Dear Marta,

Your tin-rich solder fillet lies beside a large gold-plated land, and one water film covers both. Suppose a single thing is changed: the land, the exposed solder, the film, the oxygen or the temperature. Which way does the dissolution current density of the solder move, and how far? The starting point is the area law

$$i_a=\frac{4FDc}{d}\,\frac{A_c}{A_a}.$$

Here $i_a$ is the anodic current density on the exposed solder area $A_a$, and $A_c$ is the gold area. The film has thickness $d$, and oxygen has diffusivity $D$ and dissolved concentration $c$ at the film's upper surface. $F$ is the Faraday constant. Both anodic and cathodic current densities are counted as positive magnitudes.

## Where the law comes from

I use these premises:

- Oxygen diffuses steadily and straight down through a still film. Its concentration is $c$ at the top and zero at the gold.
- Each molecule takes four electrons: $\mathrm{O_2+2H_2O+4e^-\to 4OH^-}$.
- This reaction runs on the gold alone and is the only cathodic reaction. Solder dissolution is the only anodic one, and no external current flows.

Steady diffusion makes the concentration profile linear, so the oxygen flux is $Dc/d$ and the gold carries the limiting current density $i_L=4FDc/d$. Charge balance requires $i_aA_a=i_LA_c$, which is the law.

For numbers, take a flat model joint. Solder and gold are parallel strips of equal width, with exposed lengths $a$ and $L$ measured across their common edge, so $A_c/A_a=L/a$. Let $L$ = 1 mm, $a$ = 0.1 mm and $d$ = 50 µm. I assume $D$ = 2 × 10⁻⁹ m²/s and $c$ = 0.25 mol/m³ at 298 K and an oxygen partial pressure of 21 kPa. Then $i_L$ = 3.86 A/m² and $i_a$ = 38.6 A/m². These are values of the model joint.

## How much of the gold takes part

The law counts all the gold, so the far end of the land must also run at $i_L$. Its ionic current has to travel along the film, which costs voltage.

Let $x$ run from the solder edge into the land, and let the film have conductivity $\kappa$. If gold is active out to $x=\ell$, the ionic current per unit width at $x$ is $i_L(\ell-x)$. It flows away from the solder, so the potential in the film falls with $x$. The total fall is

$$\Delta\phi=\int_0^{\ell}\frac{i_L(\ell-x)}{\kappa d}\,dx=\frac{i_L\ell^2}{2\kappa d}.$$

The metal is an equipotential. The gold's electrode potential, metal minus film, therefore rises by $\Delta\phi$ on the way out.

Take a sharp threshold: gold carries $i_L$ below an onset potential and nothing from the onset upwards. At the solder edge the gold lies below the onset by a margin $V_m$, which I hold fixed in every change. Setting $\Delta\phi=V_m$ gives the reach

$$\Lambda=\sqrt{\frac{2\kappa dV_m}{i_L}}=d\sqrt{\frac{\kappa V_m}{2FDc}}.$$

If $\Lambda\ge L$, the whole land is active and the area law holds as written. If $\Lambda<L$, the active gold ends at $\Lambda$. Beyond it no current flows and the potential stays at the onset. The active area then replaces $A_c$, and

$$i_a=\frac{i_L\Lambda}{a}=\frac{\sqrt{8FDc\,\kappa V_m}}{a}.$$

The thickness $d$ and the length $L$ have both dropped out.

I assume $\kappa$ = 0.5 S/m and $V_m$ = 0.2 V. The full land then needs 0.0772 V, less than the margin, and the reach is 1.61 mm. The starting joint obeys the area law with all its gold. Each change below starts from this joint and leaves every other input alone.

## Change 1: twice as much gold

**Reasoning.** More gold collects more oxygen, and the same solder must supply the electrons. The current density rises. Its size depends on where the gold is added. A second, equal land on the other side of the fillet, with the same edge margin, has its own short path through the film. Gold added at the far end of the first land has a longer path.

**Calculation.** With the second land, $A_c$ doubles and all of it is active, so $i_a$ doubles to 77.2 A/m².

With one land of length $2L$, the voltage needed by a fully active land would grow fourfold, to 0.309 V. That exceeds the margin. The active length stops at $\Lambda$, and $i_a$ rises by a factor of 1.61 to 62.1 A/m². Equal additions of gold area have unequal effects here.

## Change 2: half the solder covered

**Reasoning.** A cover on the solder leaves the oxygen supply to the gold untouched. The same total current leaves through a smaller opening, so the attack on the exposed part becomes denser.

**Calculation.** Replacing $a$ by $a/2$ doubles $i_a$ to 77.2 A/m², while the total dissolution current stays the same.

Cover the far half of the gold instead, and both the total current and $i_a$ are halved, the latter to 19.3 A/m². Cover half of each, and the ratio $L/a$ is restored: $i_a$ keeps its starting value while the total current is halved. To lower the current density by covering one metal, cover the gold.

## Change 3: a thicker or thinner film

**Reasoning.** A thicker film lengthens the oxygen path, so the attack slows. It also widens the ionic path, so the land stays fully active. A thinner film speeds oxygen delivery but narrows the ionic path. The rise must stop once the reach is shorter than the land.

**Calculation.** At double thickness, $i_a$ is halved to 19.3 A/m².

On thinning, the $1/d$ rise continues until $\Lambda=L$, at

$$d^*=L\sqrt{\frac{2FDc}{\kappa V_m}},$$

which is 31.1 µm. Below $d^*$ the current density is constant within the model. Half the starting thickness is below $d^*$, so $i_a$ rises by a factor of 1.61 instead of 2.

This is the same factor as for the land of length $2L$. The reason is that $\Lambda$ is proportional to $d$, so both changes halve the ratio $\Lambda/L$, and both end on the same plateau.

How far can thinning the film raise the attack on the solder? The plot shows $i_a$ against $d$ for the single land, with $L$ = 1 mm, $a$ = 0.1 mm, $\kappa$ = 0.5 S/m, $V_m$ = 0.2 V and the starting values of $D$ and $c$. As the film thins, the curve with limited reach follows the area law up to 62.1 A/m² at $d^*$ and then stays level, while the area law with all the gold active keeps climbing.

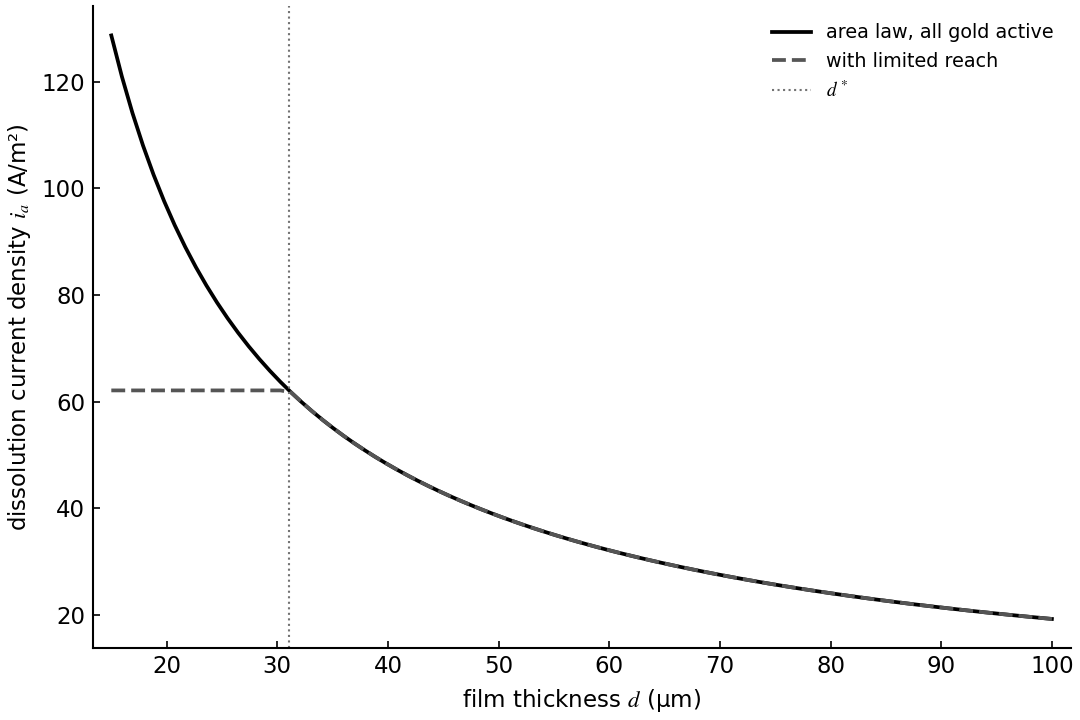

## Change 4: less oxygen in the gas

**Reasoning.** Less oxygen above the film means less dissolved oxygen at its surface and a smaller limiting current. The voltage along the film falls too, so the whole land remains active.

**Calculation.** Let the film surface be in equilibrium with the gas and let Henry's law hold, so that $c$ is proportional to the oxygen partial pressure. Going from 21 to 7 kPa multiplies $i_a$ by 0.333, giving 12.9 A/m².

## Change 5: a warmer film

**Reasoning.** Two effects compete. Let diffusion be thermally activated with energy $E_D$, and let dissolution of oxygen release heat $Q$, both independent of temperature. Warming raises $D$ and lowers $c$. The law contains their product, so the sign is that of $E_D-Q$.

**Calculation.** At fixed oxygen partial pressure, film thickness and conductivity, the Arrhenius and van 't Hoff laws give

$$\frac{i_a(T_2)}{i_a(T_1)}=\exp\!\left[\frac{E_D-Q}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

where $R$ is the gas constant. I assume $E_D$ = 18 kJ/mol and $Q$ = 12 kJ/mol. From 298 to 338 K, diffusivity changes by a factor of 2.36 and solubility by 0.564. The product is 1.33, so $i_a$ rises to 51.4 A/m². The larger limiting current needs 0.103 V along the film, still within the margin, so the area law applies at both temperatures.

## Change 6: a less conductive film

**Reasoning.** Conductivity is absent from the area law. Lowering it has no effect while the whole land is active. Once the reach is shorter than the land, the far gold drops out and the attack weakens.

**Calculation.** Halving $\kappa$ doubles the voltage to 0.154 V, below the margin, and $i_a$ does not move. At one tenth of the starting $\kappa$, the reach is 0.509 mm, and $i_a$ falls to 19.6 A/m².

## Change 7: oxygen reduction on the solder as well

**Reasoning.** Now drop the premise that oxygen reacts on gold alone, and let the solder reduce it at the same limiting density $i_L$. The solder must supply these extra electrons too, so its dissolution rises. The increase is relatively small when the gold area is much larger than the solder area.

**Calculation.** Charge balance becomes $i_aa=i_L(L+a)$, hence

$$i_a=i_L\left(1+\frac{L}{a}\right).$$

The increase is exactly $i_L$, a factor of $1+a/L$ = 1.10. The new value is 42.5 A/m². The current arriving from the gold is unchanged.

## The predictions side by side

| Single change | Factor in $i_a$ | $i_a$ (A/m²) |
|---|---:|---:|
| Starting joint | 1 | 38.6 |
| Second, equal land | 2 | 77.2 |
| Land twice as long | 1.61 | 62.1 |
| Half the solder covered | 2 | 77.2 |
| Far half of the gold covered | 1/2 | 19.3 |
| Film twice as thick | 1/2 | 19.3 |
| Film half as thick | 1.61 | 62.1 |
| Oxygen pressure lowered | 0.333 | 12.9 |
| Film warmed | 1.33 | 51.4 |
| Conductivity halved | 1 | 38.6 |
| Conductivity cut to one tenth | 0.509 | 19.6 |
| Oxygen reduced on solder too | 1.10 | 42.5 |

For a further change of $L$, $a$, $d$, $D$, $c$ or $\kappa$ in the single-land joint under the original premises, compare $\Lambda$ with $L$ first. If $\Lambda\ge L$, use the area law with the full land. If $\Lambda<L$, use the plateau formula, in which a change of $D$, $c$ or $\kappa$ enters through its square root.

With best regards,

Anton